\section*{Steady throughput of a continuously renewed titanium film}

A titanium film that captures gas fills up unless fresh titanium is deposited on it. Two supplies then set the capture rate: molecules arriving from the gas and empty sites arriving with the titanium. This tutorial derives how the two combine and applies the result to nitrogen at a pressure where the titanium supply is the limit.

\subsection*{Premises and conventions}

All rates are per unit area of film and per unit time. A \emph{site} is a place that can hold one captured molecule.

\begin{enumerate}
\item Molecules strike the film at a constant rate $F$, and titanium atoms are deposited at a constant rate $R$. Every deposited atom stays.
\item The exposed surface has $N$ titanium atoms per unit area. Each provides on average $g$ sites, so there are $gN$ exposed sites per unit area. The number $g$ is a capacity; the number of molecules actually held per atom follows from the derivation.
\item A fraction $\theta$ of the exposed sites is filled. An arriving molecule is captured with probability $s_0(1-\theta)$, where $s_0$ is the sticking probability on a clean film. A molecule that is not captured returns to the gas.
\item In a short time $dt$ the deposited titanium buries a fraction $R\,dt/N$ of the exposed surface and replaces it with empty surface of the same site density. Each exposed site has the same chance of burial, whatever its filling and its age.
\item Captured molecules neither desorb nor migrate. Buried sites, filled or empty, capture nothing further.
\end{enumerate}

The quantity sought is the captured rate $Q$ in the steady state.

\subsection*{Step 1: balance of filled sites}

The number of filled exposed sites per unit area is $gN\theta$. Capture raises it at the rate $s_0F(1-\theta)$, by premise 3. Burial removes a fraction $R/N$ of it per unit time, by premise 4, which is a loss rate $(R/N)(gN\theta)=gR\theta$. Premise 5 excludes other gains and losses. Hence
\begin{equation}
gN\,\frac{d\theta}{dt}=s_0F(1-\theta)-gR\,\theta .
\label{eq:balance}
\end{equation}

\subsection*{Step 2: approach to the steady state}

Setting the left side of (\ref{eq:balance}) to zero gives $s_0F=(s_0F+gR)\theta$, so the steady filling is
\begin{equation}
\theta_{\mathrm s}=\frac{s_0F}{s_0F+gR}.
\label{eq:theta}
\end{equation}
With this value, (\ref{eq:balance}) becomes
\begin{equation}
\frac{d\theta}{dt}=-\frac{\theta-\theta_{\mathrm s}}{\tau},
\qquad
\tau=\frac{gN}{s_0F+gR}.
\end{equation}
For an initial filling $\theta_0$ the solution is
\begin{equation}
\theta(t)=\theta_{\mathrm s}+(\theta_0-\theta_{\mathrm s})\,e^{-t/\tau}.
\end{equation}
The exponential vanishes at long times, so every initial filling leads to the same steady state. The density $N$ affects the time $\tau$ but drops out of $\theta_{\mathrm s}$.

\subsection*{Step 3: captured rate}

The captured rate is the arrival rate times the sticking probability. Inserting (\ref{eq:theta}) gives
\begin{equation}
Q=s_0F(1-\theta_{\mathrm s})
=s_0F\,\frac{gR}{s_0F+gR}.
\label{eq:Q}
\end{equation}
Taking the reciprocal and dividing each term of the numerator by $s_0F\,gR$ yields
\begin{equation}
\boxed{\;\frac1Q=\frac{1}{s_0F}+\frac{1}{gR}\;}
\label{eq:result}
\end{equation}
The two limiting rates combine like conductances in series. Both terms on the right are positive, so $Q$ is below $s_0F$ and below $gR$.

In the steady state capture balances burial, so $Q=gR\theta_{\mathrm s}$. The average number of molecules held per deposited titanium atom is therefore $Q/R=g\theta_{\mathrm s}$, which is less than the capacity $g$. The difference is the share of sites buried while still empty.

\subsection*{Step 4: a second count, following single sites}

The same result follows from the life of one site. The capture rate $s_0F(1-\theta)$ is shared equally by $gN(1-\theta)$ free sites, so a free site is filled at the rate
\begin{equation}
\lambda=\frac{s_0F}{gN}.
\end{equation}
Any exposed site is buried at the rate $\mu=R/N$. Its age at burial thus has the probability density $\mu e^{-\mu t}$, and the probability that it has been filled by age $t$ is $1-e^{-\lambda t}$. The probability that it is filled when buried is
\begin{equation}
P=\int_0^\infty \mu e^{-\mu t}\left(1-e^{-\lambda t}\right)dt
=1-\frac{\mu}{\lambda+\mu}
=\frac{\lambda}{\lambda+\mu}
=\frac{s_0F}{s_0F+gR}.
\end{equation}
Fresh sites are supplied at the rate $gR$, and a fraction $P$ of them ends up holding a molecule. The captured rate is $Q=gRP$, which agrees with (\ref{eq:Q}).

\subsection*{Step 5: from arrival rate to pressure}

Let the arriving molecules be those of an ideal gas at rest with pressure $p$, temperature $T$, molecular mass $m$ and a Maxwellian velocity distribution. Its number density is $p/(k_{\mathrm B}T)$. The arrival rate is this density times the integral of the velocity component $v$ towards the film over $v>0$, weighted by the distribution of $v$ among all molecules:
\begin{equation}
F=\frac{p}{k_{\mathrm B}T}\int_0^\infty
v\sqrt{\frac{m}{2\pi k_{\mathrm B}T}}\;
e^{-mv^2/(2k_{\mathrm B}T)}\,dv
=\frac{p}{k_{\mathrm B}T}\,c,
\qquad
c=\sqrt{\frac{k_{\mathrm B}T}{2\pi m}} .
\label{eq:F}
\end{equation}
Equivalently, $F=p/\sqrt{2\pi mk_{\mathrm B}T}$.

The two terms in (\ref{eq:result}) are equal when $s_0F=gR$. By (\ref{eq:F}) this happens at the crossover pressure
\begin{equation}
p^*=\frac{gR\,k_{\mathrm B}T}{s_0c}.
\end{equation}
Since $F$ is proportional to $p$, the ratio of the two supplies is $s_0F/(gR)=p/p^*$. For a uniformly coated area $A$, the pumping speed $S$ is the gas volume, measured at $p$ and $T$, removed per unit time:
\begin{equation}
S=\frac{AQk_{\mathrm B}T}{p}
=\frac{A s_0c}{1+p/p^*}.
\label{eq:S}
\end{equation}
The last form follows by writing (\ref{eq:Q}) as $Q=s_0F/(1+p/p^*)$ and inserting $F$.

\subsection*{Step 6: the limit set by titanium supply}

Equation (\ref{eq:Q}) can also be written
\begin{equation}
Q=gR\,\frac{p/p^*}{1+p/p^*},
\qquad
1-\frac{Q}{gR}=\frac{1}{1+p/p^*}.
\label{eq:high}
\end{equation}
As $p/p^*$ grows, $Q$ tends to $gR$ and the throughput $pS$ tends to $AgRk_{\mathrm B}T$, which does not depend on pressure. The pumping speed then falls as $1/p$.

To see which control matters, take the logarithm of (\ref{eq:Q}) and differentiate:
\begin{equation}
\frac{\partial\ln Q}{\partial\ln F}=1-\theta_{\mathrm s},
\qquad
\frac{\partial\ln Q}{\partial\ln R}=\theta_{\mathrm s}.
\end{equation}
When the film is nearly full, a small relative change in deposition rate passes almost completely into $Q$, while the same relative change in arrival rate has little effect.

\subsection*{Numerical illustration: nitrogen on a model titanium film}

Nitrogen with molecular mass 28.014 amu is held at 0.002 Pa and 295 K above a film of area 1000 cm$^2$. Titanium is deposited at 3 × 10¹⁴ atoms cm$^{-2}$\,s$^{-1}$. The model film has an assumed clean sticking probability of 0.3, an assumed capacity of 0.25 molecules per titanium atom and an assumed density of 10¹⁵ exposed atoms cm$^{-2}$. The results below belong to this model.

\begin{enumerate}
\item Equation (\ref{eq:F}) gives an arrival rate $F$ of 5.80 × 10¹⁵ cm$^{-2}$\,s$^{-1}$.
\item A clean film would capture $s_0F$, which is 1.74 × 10¹⁵ cm$^{-2}$\,s$^{-1}$. The titanium supplies sites at the rate $gR$, which is 7.50 × 10¹³ cm$^{-2}$\,s$^{-1}$.
\item The ratio of these rates is 23.2, and the crossover pressure is 8.63 × 10⁻⁵ Pa. The film therefore works in the regime limited by titanium supply.
\item Equation (\ref{eq:result}) gives a captured rate $Q$ of 7.19 × 10¹³ cm$^{-2}$\,s$^{-1}$. This is 95.9\% of the site supply. Each deposited titanium atom holds on average 0.240 nitrogen molecules.
\item The whole film has a throughput $pS$ of 2.93 × 10⁻⁴ Pa\,m$^3$\,s$^{-1}$ and, by (\ref{eq:S}), a pumping speed of 0.146 m$^3$\,s$^{-1}$.
\item The relaxation time $\tau$ to this steady state is 0.138 s.
\end{enumerate}

Doubling the nitrogen pressure at fixed deposition rate raises $Q$ by 2.11\%. Doubling the deposition rate at the original pressure raises it by 92.1\%. 

Step 6 is illustrated by plotting the captured rate $Q$ of the model film against nitrogen pressure, with the temperature held at 295 K, the deposition rate at 3 × 10¹⁴ atoms cm$^{-2}$\,s$^{-1}$, and $s_0$ and $g$ at 0.3 and 0.25. At low pressure $Q$ follows the clean-film limit $s_0F$; around $p^*$, where the two limits cross, it bends over towards the site supply $gR$. At the pressure of the example it is already on the plateau, just below $gR$.

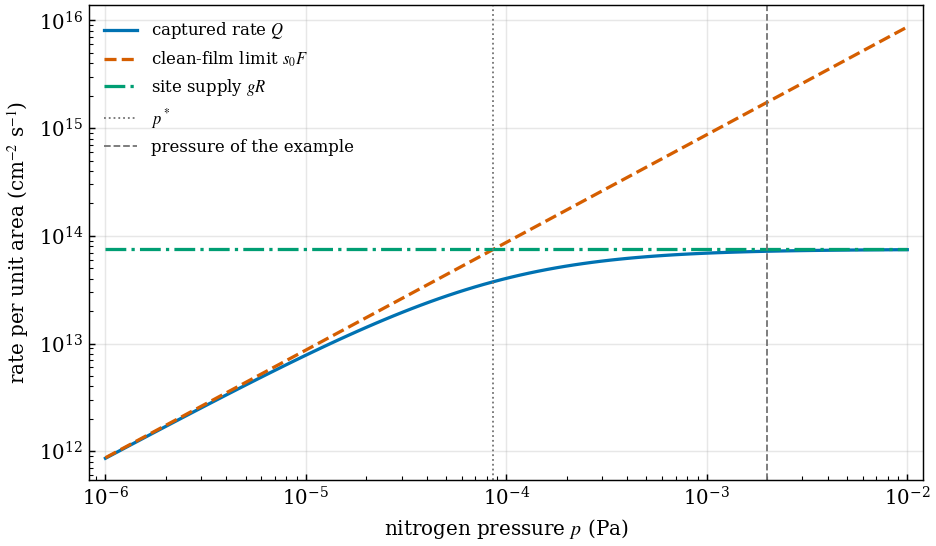

